# Suppression of silicon escape by a buffer gas in SiC graphitization

Graphene forms on silicon carbide when silicon leaves the surface and carbon stays behind:

$$\mathrm{SiC(s)} \rightleftharpoons \mathrm{Si(g)} + \mathrm{C(s)} .$$

Each silicon atom lost frees one carbon atom, so the net silicon flux sets the growth rate of the film. We derive this flux as a function of the pressure of an inert buffer gas, first for a plane gas layer and then for a graphite enclosure that vents through a narrow leak.

## 1. Premises and notation

The SiC surface lies at $z=0$ and the gas fills the layer $0<z<d$. The silicon number density is $n(z)$. The net flux $J$ counts silicon atoms per unit area and time and is positive away from the surface. Boltzmann's constant is $k$.

1. **Steady state.** Solid and gas share one temperature $T$. The state of the gas depends on $z$ and is independent of time and of the lateral coordinates.
2. **Vapour.** The vapour is an ideal gas of silicon atoms of mass $m$, and collisions between silicon atoms are omitted. Its equilibrium pressure over SiC and carbon, $p_{\mathrm{eq}}(T)$, is independent of the buffer pressure. The equilibrium density is $n_{\mathrm{eq}}=p_{\mathrm{eq}}/kT$.
3. **Buffer gas.** The buffer atoms have mass $m_b$, a Maxwell distribution at rest and a uniform density $n_b=p/kT$. Silicon is a trace that leaves this gas undisturbed, so we require $p\gg p_{\mathrm{eq}}$ whenever the gas is present.
4. **Collisions.** Silicon and buffer atoms collide elastically as hard spheres whose centres are a distance $\sigma$ apart at contact.
5. **Source.** The evaporation coefficient is unity: the surface takes up every silicon atom that strikes it. Its emission rate is fixed by $T$ and is unaffected by the gas or by the carbon already formed.
6. **Sink.** An atom that crosses $z=d$ is removed and does not return.
7. **Closure.** The silicon velocity distribution is approximated by a Maxwellian plus a term linear in the velocity along $z$. It is required to satisfy the balances of particle number and momentum, and the boundary conditions are imposed on its one-way fluxes.

## 2. One-way fluxes

Let $\mathbf c$ be the velocity of a silicon atom. The normalized Maxwellian and its mean speed are

$$\phi(\mathbf c)=\left(\frac{m}{2\pi kT}\right)^{3/2}e^{-mc^2/2kT},\qquad v=\sqrt{\frac{8kT}{\pi m}} .$$

Two Gaussian integrals over the half space $c_z>0$ are needed:

$$\int_{c_z>0}c_z\,\phi\,d^3c=\frac v4,\qquad \int_{c_z>0}c_z^2\,\phi\,d^3c=\frac{kT}{2m}. \tag{1}$$

Premise 7 gives the distribution the form

$$f(z,\mathbf c)=\phi(\mathbf c)\left[n(z)+\frac{mJ}{kT}\,c_z\right]. \tag{2}$$

The second term is odd in $c_z$ and adds nothing to the density, so $\int f\,d^3c=n$. The first term adds nothing to the flux, and the full-space average of $c_z^2$ is $kT/m$, so $\int c_z f\,d^3c=J$. The two coefficients in (2) therefore have the meanings assigned to them.

The flux $\Gamma_+$ of atoms moving away from the surface is the integral of $c_zf$ over $c_z>0$. The flux $\Gamma_-$ of atoms moving toward it is the integral of $|c_z|f$ over $c_z<0$. With (1),

$$\Gamma_\pm=\frac{nv}{4}\pm\frac J2 , \tag{3}$$

and $\Gamma_+-\Gamma_-=J$.

## 3. The loss into vacuum

In equilibrium $J=0$ and $n=n_{\mathrm{eq}}$, so by (3) the flux striking the surface is $n_{\mathrm{eq}}v/4$. The surface takes up all of it and must emit the same flux to stay in equilibrium. By premise 5 the emission keeps this value when the vapour is removed. In vacuum no atom comes back, and the net loss equals the emission:

$$J_{\mathrm{vac}}=\frac{n_{\mathrm{eq}}v}{4}=\frac{p_{\mathrm{eq}}}{\sqrt{2\pi mkT}} . \tag{4}$$

This is the Hertz–Knudsen flux for unit evaporation coefficient.

## 4. Transport through the gas

### Number and momentum balances

Collisions neither create nor destroy silicon atoms. In the steady state this gives $dJ/dz=0$, so $J$ is the same throughout the layer.

The flux of $z$-momentum carried by silicon is $\int mc_z^2f\,d^3c=nkT$, because the odd term of (2) drops out. Its gradient equals the force $F$ per unit volume that the buffer gas exerts on the silicon:

$$kT\,\frac{dn}{dz}=F . \tag{5}$$

### The friction force

Consider a collision with relative velocity $\mathbf g=\mathbf c-\mathbf c_b$, where $\mathbf c_b$ is the velocity of the buffer atom. The reduced mass is $\mu=mm_b/(m+m_b)$. A deflection through the angle $\chi$ in the centre-of-mass frame changes the silicon momentum along $\mathbf g$ by $-\mu g(1-\cos\chi)$. The transverse changes cancel in the average over the azimuth.

For hard spheres the impact parameter is $s=\sigma\cos(\chi/2)$, so $1-\cos\chi=2(1-s^2/\sigma^2)$. The cross-section for momentum transfer is then

$$\int_0^\sigma(1-\cos\chi)\,2\pi s\,ds=\pi\sigma^2 .$$

Buffer atoms arrive with the relative flux $n_bg$. The mean force on a silicon atom at a given relative velocity is therefore $-n_b\pi\sigma^2\mu\,g\,\mathbf g$.

This force must be averaged over (2) and over the buffer Maxwellian. The product of the two Maxwellians factorizes into one for the centre-of-mass velocity $\mathbf G$, with mass $m+m_b$, and one for $\mathbf g$, with mass $\mu$. In these variables $mc_z=mG_z+\mu g_z$. The $z$-component of the force is odd in $g_z$, so the terms of (2) containing $n$ and $G_z$ average to zero. What remains is

$$F=-n_b\pi\sigma^2\mu\,\frac{\mu J}{kT}\,\langle g\,g_z^2\rangle ,$$

where the brackets denote the average over the Maxwellian of $\mathbf g$. Isotropy gives $\langle g\,g_z^2\rangle=\langle g^3\rangle/3$, and the radial integral is

$$\langle g^3\rangle=4\pi\left(\frac{\mu}{2\pi kT}\right)^{3/2}\int_0^\infty g^5e^{-\mu g^2/2kT}\,dg=\frac{4kT}{\mu}\,\bar g ,$$

with the mean relative speed $\bar g=\sqrt{8kT/\pi\mu}$. Hence

$$F=-\frac43\,\pi\sigma^2\mu\,\bar g\,n_b\,J . \tag{6}$$

### Fick's law

Inserting (6) into (5) and using $n_b=p/kT$ gives Fick's law together with its coefficient:

$$J=-D\,\frac{dn}{dz},\qquad D=\frac{3(kT)^2}{4\pi\sigma^2\mu\,\bar g\,p}. \tag{7}$$

The silicon diffusivity $D$ is thus proportional to $T^{3/2}/p$. Since $J$ and $D$ are constant across the layer, the density profile is linear and

$$n(0)-n(d)=\frac{Jd}{D}. \tag{8}$$

## 5. The loss flux

At the surface, the atoms moving outward are the emitted ones, so $\Gamma_+(0)=J_{\mathrm{vac}}$. With (3) and (4) this reads $n(0)v/4+J/2=n_{\mathrm{eq}}v/4$, or

$$n_{\mathrm{eq}}-n(0)=\frac{2J}{v}. \tag{9}$$

At the sink no atoms move inward, so $\Gamma_-(d)=0$. With (3) this reads $n(d)v/4-J/2=0$, or

$$n(d)=\frac{2J}{v}. \tag{10}$$

Adding (8), (9) and (10) eliminates both unknown boundary densities:

$$n_{\mathrm{eq}}=J\left(\frac2v+\frac dD+\frac2v\right).$$

The bracket is the sum of three transport resistances, belonging to the source, the gas layer and the sink. Solving for $J$ and substituting $n_{\mathrm{eq}}=4J_{\mathrm{vac}}/v$ gives the result:

$$\boxed{\,J=\frac{J_{\mathrm{vac}}}{1+\dfrac{vd}{4D}}\,} \tag{11}$$

It holds under premises 1 to 7. The emission is still $J_{\mathrm{vac}}$, and the flux that returns to the surface is $\Gamma_-(0)=J_{\mathrm{vac}}-J$. The gas therefore suppresses the loss by sending emitted atoms back, and $1/(1+vd/4D)$ is the fraction that gets through the layer.

## 6. Dependence on pressure

By (7), the ratio $vd/4D$ is proportional to $p$. Write it as $p/p^*$, so that $p^*=4Dp/vd$. Using $\bar g\,v=8kT/(\pi\sqrt{\mu m})$ and $m/\mu=1+m/m_b$, we obtain

$$J=\frac{J_{\mathrm{vac}}}{1+p/p^*},\qquad p^*=\frac{3kT}{8\sigma^2d}\sqrt{1+\frac{m}{m_b}} . \tag{12}$$

Without gas, (12) returns the vacuum flux. At $p=p^*$ the loss is halved. For $p\gg p^*$,

$$J\simeq J_{\mathrm{vac}}\,\frac{p^*}{p}=\frac{D\,n_{\mathrm{eq}}}{d}, \tag{13}$$

so the loss falls as $1/p$. The ratio of (13) to (12) is $1+p^*/p$, which gives the error of the high-pressure form at any pressure. Because $p^*\propto1/d$, pressure and layer thickness act through their product: doubling either has the same effect.

To see the role of the evaporation coefficient, relax premise 5 and let the surface take up a fraction $\alpha$ of the incident atoms and reflect the rest. The equilibrium argument of section 3 then gives an emission $\alpha J_{\mathrm{vac}}$, with $J_{\mathrm{vac}}$ still defined by (4). The net loss is $J=\alpha[J_{\mathrm{vac}}-\Gamma_-(0)]$. Equations (3), (8) and (10) give $\Gamma_-(0)=Jvd/4D$, and therefore

$$J=\frac{J_{\mathrm{vac}}}{1/\alpha+vd/4D}.$$

For any fixed $\alpha>0$ the high-pressure limit is again (13). From here on we return to $\alpha=1$.

## 7. An enclosure with a leak

Place SiC of exposed area $A_s$ in a graphite cavity that vents through a straight channel of length $d$ and cross-section $A_L$. The area ratio is $r=A_s/A_L$. Three further premises define this model.

- The graphite neither absorbs nor releases silicon.
- The channel wall reflects atoms specularly. It then takes up no momentum along the channel axis, and the balances of section 4 hold inside the channel. The outer mouth is the sink of premise 6.
- The vapour in the cavity is a uniform Maxwellian at rest, of density $n_c$. The cavity itself is thus assigned no diffusion resistance.

The cavity sends the one-way flux $n_cv/4$ into the channel. This flux takes the place of $J_{\mathrm{vac}}$ in (11), so the net flux in the channel is

$$J_L=\frac{n_cv/4}{1+vd/4D}.$$

The same one-way flux strikes the SiC, whose net loss per unit area is

$$J=J_{\mathrm{vac}}-\frac{n_cv}{4}. \tag{14}$$

In the steady state the silicon lost by the crystal leaves through the channel, so $A_sJ=A_LJ_L$. It follows that $n_cv/4=rJ(1+vd/4D)$. Substitution in (14) gives

$$J=\frac{J_{\mathrm{vac}}}{1+r\left(1+\dfrac{vd}{4D}\right)}=\frac{J_0}{1+p/p_e}, \tag{15}$$

where

$$J_0=\frac{J_{\mathrm{vac}}}{1+r},\qquad p_e=\frac{1+r}{r}\,p^* .$$

The enclosure lowers the loss by the geometric factor $1+r$, and the gas lowers it further by the same pressure law as in (12). Dividing (14) by $J_{\mathrm{vac}}$ gives $n_c/n_{\mathrm{eq}}=1-J/J_{\mathrm{vac}}$. The smaller the loss, the closer the vapour over the crystal is to equilibrium.

Finally, assume that all freed carbon goes into graphene covering the exposed area. A honeycomb layer of lattice constant $a_C$ has two atoms in a cell of area $\sqrt3\,a_C^2/2$. Its areal density $N_C$ and the time $t$ needed to supply one layer are

$$N_C=\frac{4}{\sqrt3\,a_C^2},\qquad t=\frac{N_C}{J}=t_0\left(1+\frac{p}{p_e}\right),\qquad t_0=\frac{N_C}{J_0}. \tag{16}$$

## 8. Numerical illustration

A SiC chip with an exposed area of 25 mm² is held at 1900 K in a graphite enclosure filled with argon. The leak is a round channel 5 mm long and 1 mm in diameter, so $r$ = 31.8. We seek the argon pressure at which one graphene layer forms in 600 s.

The atomic masses are 28.085 amu for silicon and 39.948 amu for argon. We assume a contact distance $\sigma$ = 0.35 nm and an equilibrium silicon pressure $p_{\mathrm{eq}}$ = 0.1 Pa. Both are model parameters, and the fluxes and times below belong to the model. For $a_C$ we take the in-plane lattice constant of graphite, 2.461 Å (compiled value at 300 K, listed by Wikipedia), without correction for thermal expansion. This gives $N_C$ = 3.81 × 10¹⁵ cm⁻².

**Open surface in vacuum.** The mean thermal speed is $v$ = 1200 m/s, and (4) gives $J_{\mathrm{vac}}$ = 1.14 × 10¹⁷ cm⁻² s⁻¹. This flux frees one layer of carbon in 0.0334 s.

**Enclosure without gas.** The geometric factor lengthens this time to $t_0$ = 1.10 s.

**Enclosure with argon.** Equation (12) gives $p^*$ = 21.0 Pa for the channel, and hence $p_e$ = 21.6 Pa. The table follows from (7), (15) and (16). At its lowest pressure $p_{\mathrm{eq}}/p$ = 0.001, in keeping with premise 3.

| $p$ (kPa) | $D$ (cm²/s) | $vd/4D$ | $J/J_{\mathrm{vac}}$ | $t$ (s) |
|---|---|---|---|---|
| 0.1 | 3140 | 4.77 | 0.00541 | 6.17 |
| 1 | 314 | 47.7 | 6.45 × 10⁻⁴ | 51.9 |
| 10 | 31.4 | 477 | 6.57 × 10⁻⁵ | 509 |
| 100 | 3.14 | 4770 | 6.58 × 10⁻⁶ | 5080 |

Between the last two rows a tenfold rise in pressure lowers the loss by a factor of 9.98, which is the $1/p$ law of the high-pressure limit.

Solving (16) for the pressure gives $p=p_e(t/t_0-1)$. One layer in 600 s therefore requires 11.8 kPa of argon. At this pressure the gas reduces the silicon loss by a factor of 547 relative to the same enclosure without gas, and the silicon density in the cavity lies below its equilibrium value by the fraction 5.57 × 10⁻⁵.

The plot below shows the time (16) for one layer against the argon pressure at 1900 K, together with the time $N_C/J$ that (12) gives for a plane gas layer of the same $d$ = 5 mm. In the enclosure the time stays near $t_0$ at low pressure, bends upward around $p_e$ = 21.6 Pa and then approaches the line $t_0\,p/p_e$, reaching the marked target of 600 s at 11.8 kPa. The curve for the plane layer has nearly the same shape and lies lower by a factor that goes from $1+r$ at low pressure to $r$ at high pressure.

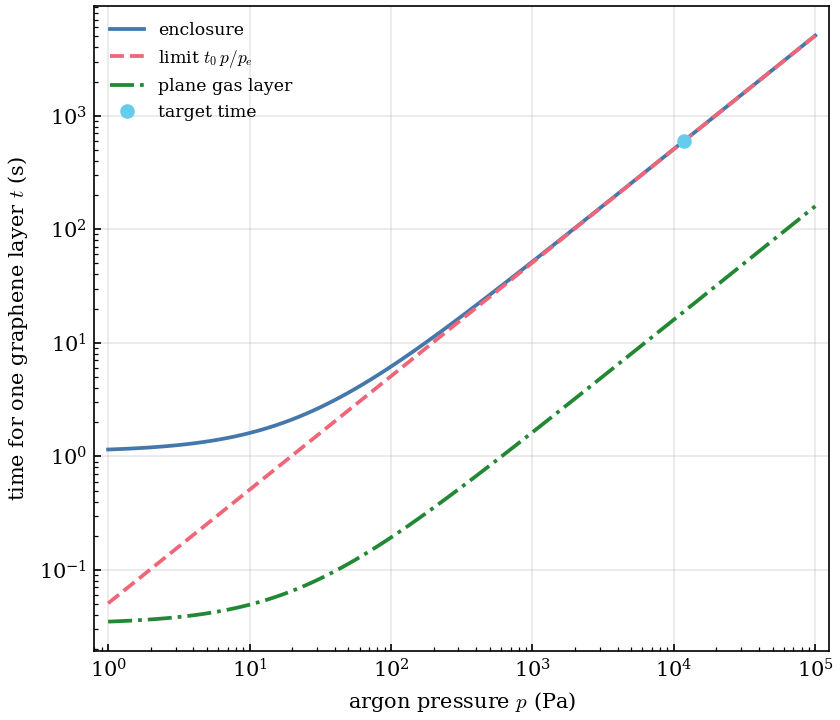

